**Student:** Co$_2$MnSi as a half-metal has a gap in one spin channel. Spin-orbit torque flips spins, and with no minority states at the Fermi level there is nothing to flip into. Why isn't the Gilbert damping zero?

**Lecturer:** Because the torque also has a spin-conserving part. I'll show it in a model with two orbitals. The half-metallic gap is its premise, and all its parameters are assumed, so the numbers belong to the model and not to the compound.

First the convention. The unit magnetisation $\mathbf m$ obeys

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \gamma>0 .$$

Taking $\mathbf m\times$ of both sides gives $\gamma\mathbf B_\perp=\mathbf m\times\dot{\mathbf m}+\alpha\dot{\mathbf m}$. The magnetic energy $-M_sV\,\mathbf m\cdot\mathbf B$ is therefore lost at the rate

$$P=M_sV\,\mathbf B\cdot\dot{\mathbf m}=\frac{M_sV}{\gamma}\,\alpha\,|\dot{\mathbf m}|^2 .$$

**Student:** That defines $\alpha$. Where do the electrons enter?

**Lecturer:** They absorb $P$. Let $\mathbf m$ swing in a plane, with polar angle $\theta(t)=\theta_0+u\cos\omega t$. In the spin frame that follows $\mathbf m$, the exchange term is constant and the spin-orbit term $H_{so}'(\theta)$ moves. The perturbation is $T\,u\cos\omega t$, with

$$T=\frac{\partial H_{so}'}{\partial\theta}=\frac{i}{2}\,[\sigma_y,H_{so}'] .$$

**Student:** A rotating frame adds a term of its own, $-(\hbar\dot\theta/2)\,\sigma_y$. You dropped it.

**Lecturer:** It carries a factor $\omega$ relative to $T$, so it changes the squared matrix element by terms of order $\omega$ and higher. The power we want is of order $\omega^2$ with $T$ alone, so the extra term does not enter at that order.

Now take independent electrons, normalised spectral functions $A_n(\varepsilon)$, and no vertex corrections. The golden rule gives

$$P=\frac{\pi\omega u^2}{2}\sum_{nm}|T_{nm}|^2\int d\varepsilon\,[f(\varepsilon)-f(\varepsilon+\hbar\omega)]\,A_n(\varepsilon)A_m(\varepsilon+\hbar\omega).$$

For $\omega\to0$ at fixed temperature and broadening, the bracket becomes $\hbar\omega(-\partial f/\partial\varepsilon)$. The mean of $\dot\theta^2$ is $\omega^2u^2/2$. Equating the two expressions for $P$ yields the Kambersky torque-correlation formula:

$$\boxed{\alpha=\frac{\pi\hbar\gamma}{M_sV}\sum_{nm}|T_{nm}|^2\int d\varepsilon\left(-\frac{\partial f}{\partial\varepsilon}\right)A_n(\varepsilon)A_m(\varepsilon)}$$

Here $T$ is an energy per radian, and $\alpha$ is the damping element for motion in $\theta$.

**Student:** Now the half-metal, please. I still expect zero.

**Lecturer:** Take two orbitals with angular momentum $\pm\hbar$ along a crystal axis $\mathbf n$, and let $\theta$ be the angle between $\mathbf m$ and $\mathbf n$. Pauli matrices $\tau_i$ act on the orbitals and $\sigma_i$ on the spin, with $\sigma_z=+1$ for the majority. In the frame of $\mathbf m$,

$$H'=x+\frac{\delta}{2}\tau_x+\frac J2(1-\sigma_z)+\frac{\xi}{2}\tau_z(\cos\theta\,\sigma_z-\sin\theta\,\sigma_x).$$

The band energy $x$ labels the Bloch states, $\delta$ is the crystal splitting, $J$ the exchange splitting and $\xi$ the spin-orbit strength. The transverse components of orbital angular momentum change the orbital quantum number by one, so they have no elements inside this pair.

For a finite range of $x$, let $J\to\infty$. The minority states leave the neighbourhood of the Fermi level and their admixture, of order $\xi/J$, vanishes. That is the gap in one spin channel, in its extreme form. The majority block remains:

$$H_\uparrow=x+\frac\delta2\tau_x+\frac{\xi\cos\theta}{2}\tau_z,\qquad T_\uparrow=-\frac{\xi\sin\theta}{2}\tau_z .$$

**Student:** So the $\sigma_x$ part of the torque dies with the minority states, but the $\sigma_z$ part survives.

**Lecturer:** Yes, when $\sin\theta\neq0$. For $\mathbf m$ along $\mathbf n$ your objection is right, and this model's damping is zero.

Diagonalise the two-by-two block. The bands are

$$E_\pm=x\pm\frac\Delta2,\qquad \Delta=\sqrt{\delta^2+\xi^2\cos^2\theta},$$

and the squared torque elements are

$$t_d^2=|T_{++}|^2=|T_{--}|^2=\frac{\xi^4\sin^2\theta\cos^2\theta}{4\Delta^2},\qquad
t_o^2=|T_{+-}|^2=\frac{\xi^2\delta^2\sin^2\theta}{4\Delta^2}.$$

The diagonal elements are the slopes $\partial E_\pm/\partial\theta$, so intraband damping comes from bands that move up and down as $\mathbf m$ turns.

**Student:** There is a general statement I want to test. Let the spectral functions be Lorentzians of half-width $\eta$, and define the lifetime $\tau=\hbar/(2\eta)$. The statement is that intraband damping goes as $\tau$ and interband damping as $1/\tau$. For the intraband part, put one level at the chemical potential and let the temperature go to zero. The Lorentzian has $A^2=1/(\pi\eta)^2$ at its centre. That goes as $\tau^2$, not $\tau$.

**Lecturer:** Correct for one isolated level at zero temperature. The sum over a band gives the linear law at every temperature. Give each orbital a constant density of $D$ states per energy and cell, and let the range of $x$ grow to infinity after $J$ has done so. Then the sum over $x$ convolves two Lorentzians of half-width $\eta$, which makes one of half-width $2\eta$:

$$\int dx\,A(\varepsilon-x)\,A(\varepsilon-x-q)=\frac1\pi\,\frac{2\eta}{q^2+4\eta^2}.$$

It does not depend on $\varepsilon$, so the remaining integral of $-\partial f/\partial\varepsilon$ is 1 at every temperature. There are two intraband terms with $q=0$ and two interband terms with $|q|=\Delta$. With $M_c$ the magnetic moment per cell and $2\eta=\hbar/\tau$,

$$\boxed{\alpha=\frac{\gamma\hbar D}{M_c}\left[\frac{2t_d^2\,\tau}{\hbar}+\frac{2t_o^2\,\hbar/\tau}{\Delta^2+(\hbar/\tau)^2}\right]}$$

**Student:** The first term looks like a relaxation-time argument. Can you get it without spectral functions?

**Lecturer:** Yes. As $\theta$ changes, a level moves at the rate $\dot E=T_{nn}\dot\theta$. Its occupation lags equilibrium by $\delta f=-\tau\,(\partial f/\partial\varepsilon)\,\dot E$. The work done on the lagging electrons is

$$P=\sum_n\dot E_n\,\delta f_n=\tau\,\dot\theta^2\sum_n T_{nn}^2\left(-\frac{\partial f}{\partial\varepsilon}\right).$$

Summing over both bands gives $2D\,t_d^2\,\tau\,\dot\theta^2$ per cell, which matches the first term, factor included. The two slopes are opposite and the densities equal, so the chemical potential stays put.

**Student:** And the second term is the one that goes as $1/\tau$?

**Lecturer:** When $\hbar/\tau\ll\Delta$ it becomes $2t_o^2\hbar/(\Delta^2\tau)$. In the opposite limit it becomes $2t_o^2\tau/\hbar$ and grows with $\tau$. It peaks between the two, at $\hbar/\tau=\Delta$.

**Student:** Which gap is that? The half-metallic one?

**Lecturer:** No. It is $\Delta$, the splitting at fixed $x$ between two majority bands that the torque connects. The half-metallic gap has done its work by removing the spin-flip terms.

Now numbers. Assume $\xi=$ 50 meV, $\delta=$ 400 meV, $\theta=\pi/3$, $D=$ 1 state per eV and cell, and a moment of 5 Bohr magnetons per cell. With an assumed $g$ factor of 2, $\gamma\hbar=2\mu_B$. The splitting is $\Delta=$ 401 meV. The lifetimes in the table are assumed too.

| $\tau$ (fs) | $\hbar/(\tau\Delta)$ | intraband $\alpha$ | interband $\alpha$ | total $\alpha$ |
|---|---|---|---|---|
| 0.5 | 3.28 | 1.11 × 10⁻⁶ | 2.60 × 10⁻⁴ | 2.61 × 10⁻⁴ |
| 5 | 0.328 | 1.11 × 10⁻⁵ | 2.76 × 10⁻⁴ | 2.87 × 10⁻⁴ |
| 50 | 0.0328 | 1.11 × 10⁻⁴ | 3.06 × 10⁻⁵ | 1.41 × 10⁻⁴ |
| 500 | 0.00328 | 0.00111 | 3.06 × 10⁻⁶ | 0.00111 |

Each row has ten times the lifetime of the row above.

**Student:** The intraband column grows tenfold each time. The interband column doesn't shrink tenfold each time.

**Lecturer:** Its successive ratios are 1.064, 0.1107 and 0.1001. The limiting law asks for one tenth, and the last ratio is the closest to it. The first step starts with $\hbar/\tau$ above $\Delta$, outside the condition for that law.

**Student:** One term rises and the other falls, so there should be a best lifetime.

**Lecturer:** There can be a local minimum. Put $y=\hbar/(\tau\Delta)$ and $r=t_d^2/t_o^2=(\xi\cos\theta/\delta)^2$. Then

$$\alpha\propto\frac ry+\frac{y}{1+y^2}.$$

Setting the derivative to zero gives $r(1+y^2)^2=y^2(1-y^2)$, a quadratic in $y^2$ with the roots

$$y^2=\frac{1-2r\pm\sqrt{1-8r}}{2(1+r)} .$$

For $0<r<1/8$ both are positive. The derivative is negative as $y\to0$ and turns positive at the smaller root, so that root is the minimum and the larger one a maximum. For $r>1/8$ there is no stationary point, and $\alpha$ rises with $\tau$ throughout.

Here $r=$ 0.00391, which is below $1/8$. The minimum lies at $\tau=$ 26.1 fs, with $\alpha=$ 1.16 × 10⁻⁴.

Intraband damping rises with the lifetime throughout, whereas interband damping rises only until $\hbar/\tau=\Delta$ and then falls. The plot shows both terms and their sum against $\tau$, with $\xi=$ 50 meV, $\delta=$ 400 meV, $\theta=\pi/3$, $D=$ 1 state per eV and cell, and 5 Bohr magnetons per cell held fixed. The local minimum of the total lies close to the crossing of the two terms.

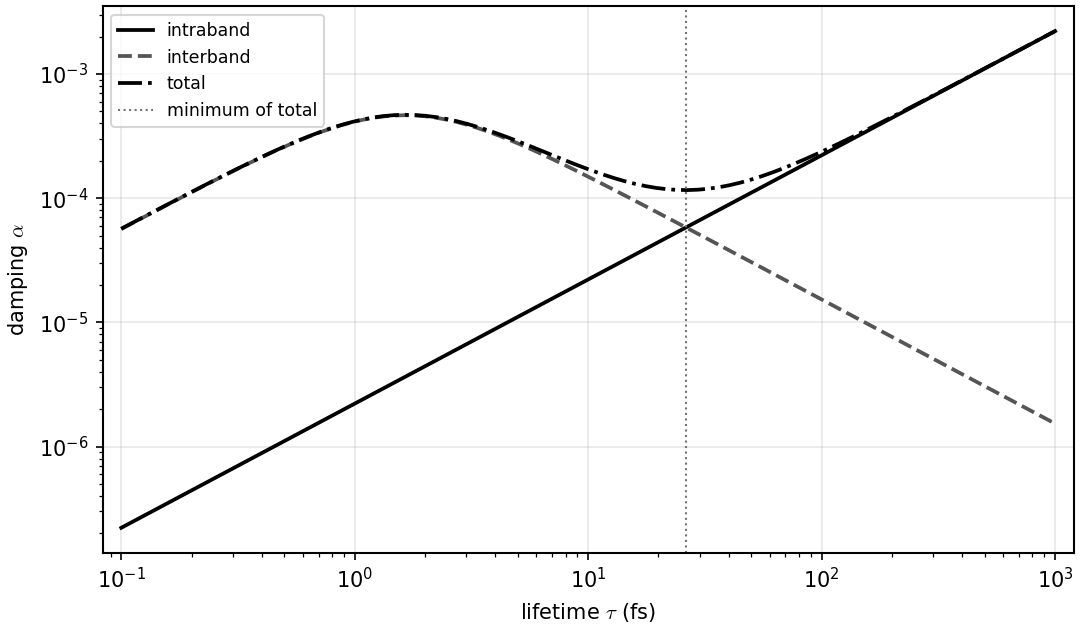

**Student:** You moved $\mathbf m$ in $\theta$. What if it precesses in a circle?

**Lecturer:** Then it also moves around $\mathbf n$. The majority block depends on $\mathbf m$ through $\mathbf m\cdot\mathbf n=\cos\theta$, so the azimuthal motion has no torque element and no damping. On a small circle the two directions share the mean squared velocity equally. The equivalent scalar damping is half the value for $\theta$ motion, 5.81 × 10⁻⁵ at the minimum.

**Student:** Then let me compare with the general statement. Intraband goes as $\tau$, interband as $1/\tau$.

**Lecturer:** Here is the comparison, with the premises attached.

- **Intraband:** the model gives $\alpha\propto\tau$ at every $\tau$, because the density of states is constant. At zero temperature, a single discrete level at the chemical potential gives $\tau^2$ instead.
- **Interband:** the model gives $1/\tau$ multiplied by $1/[1+(\hbar/\tau\Delta)^2]$. The general law is its limit $\hbar/\tau\ll\Delta$.
- **Half-metallicity:** the infinite exchange splitting removes the spin-flip elements. The spin-conserving elements remain and carry both scattering limits.

**Student:** So the gap in one spin channel removes one route for the torque, and the tilt of $\mathbf m$ from $\mathbf n$ decides whether the other is open.

**Lecturer:** In this model, yes: both terms carry the factor $\sin^2\theta$. At $\theta=\pi/2$ the slopes $\partial E_\pm/\partial\theta$ vanish as well, and the interband term alone remains.